A rate equation fills a crystal layer by layer. Atoms land on every exposed level, and those on an upper layer can drop into vacancies in the layer below, at a rate $K$ × (exposed upper area) × (vacant area) per deposited monolayer. The intensity is that of a specular beam at antiphase, with terraces reflecting independently: $I=A^2$, $A=1-2(\theta_1-\theta_2+\theta_3-\dots)$, where $\theta_j$ is the coverage of layer $j$.

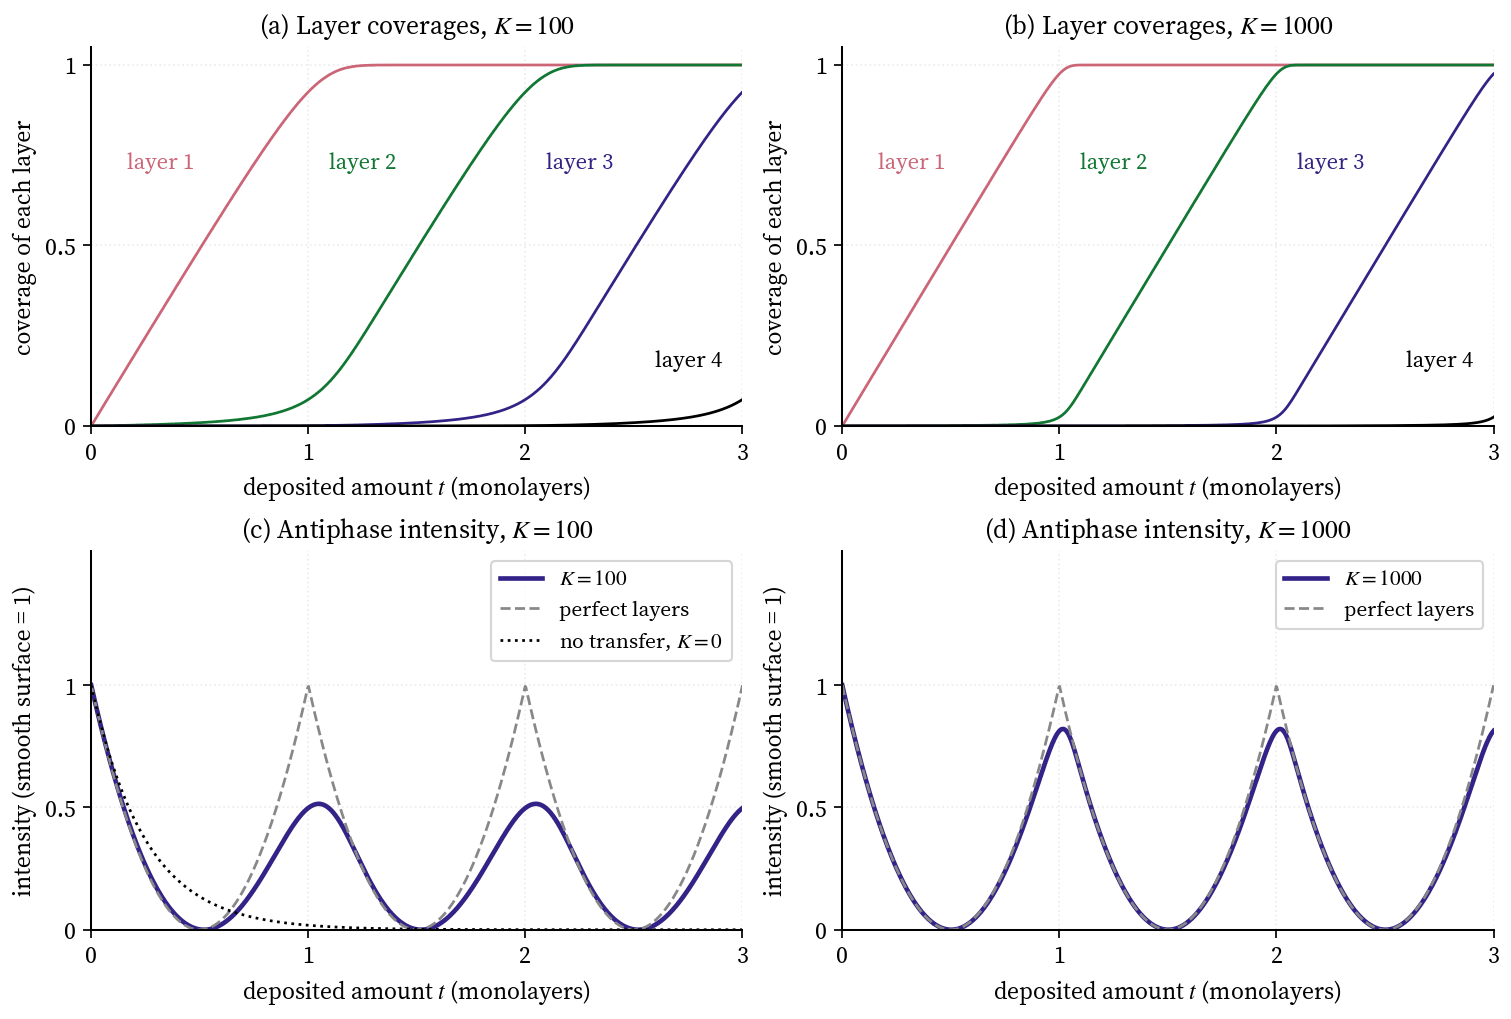

**1. Why do all three curves in (c) start with the same slope, whatever $K$ is?**

Transfer needs atoms on top of layer 1, and at $t=0$ there are none. Every atom enters layer 1, so $dA/dt=-2$ and $dI/dt=-4$. $K$ acts only once a second layer exists.

**2. Can panel (a) predict the intensity in (c) at $t=1$?**

Yes. Layer 3 is negligible there, so the coverage of layer 2 equals the vacancy $v$ left in layer 1. Then $I=(1-4v)^2$. The green curve gives $v\approx0.07$, hence $I\approx0.52$: a 7% vacancy costs about half the intensity.

**3. What $K$ would bring the intensity at $t=1$ to 0.9?**

Near completion, landing on top (rate about 1) roughly balances transfer down, $K\theta_2v$. With $\theta_2=v$, this gives $v\propto1/\sqrt K$. The green curves at $t=1$ in (a) and (b) support the scaling: tenfold $K$ shrinks $v$ about threefold. An intensity of 0.9 needs $v\approx0.013$, about half the reading in (b), so $K\approx4000$.

**4. Why does the first maximum in (c) come late, and does this spoil a growth-rate calibration?**

$|A|$ peaks when layers 1 and 2 fill equally fast, each at rate ½. At $t=1$, layer 1 still fills at $v+Kv^2\approx0.07+0.49=0.56$, so the maximum lies ahead. Now compare the lag of the second maximum behind $t=2$: it is the same. Timing from maximum to maximum therefore gives one monolayer correctly, while timing from the start of growth to the first maximum does not.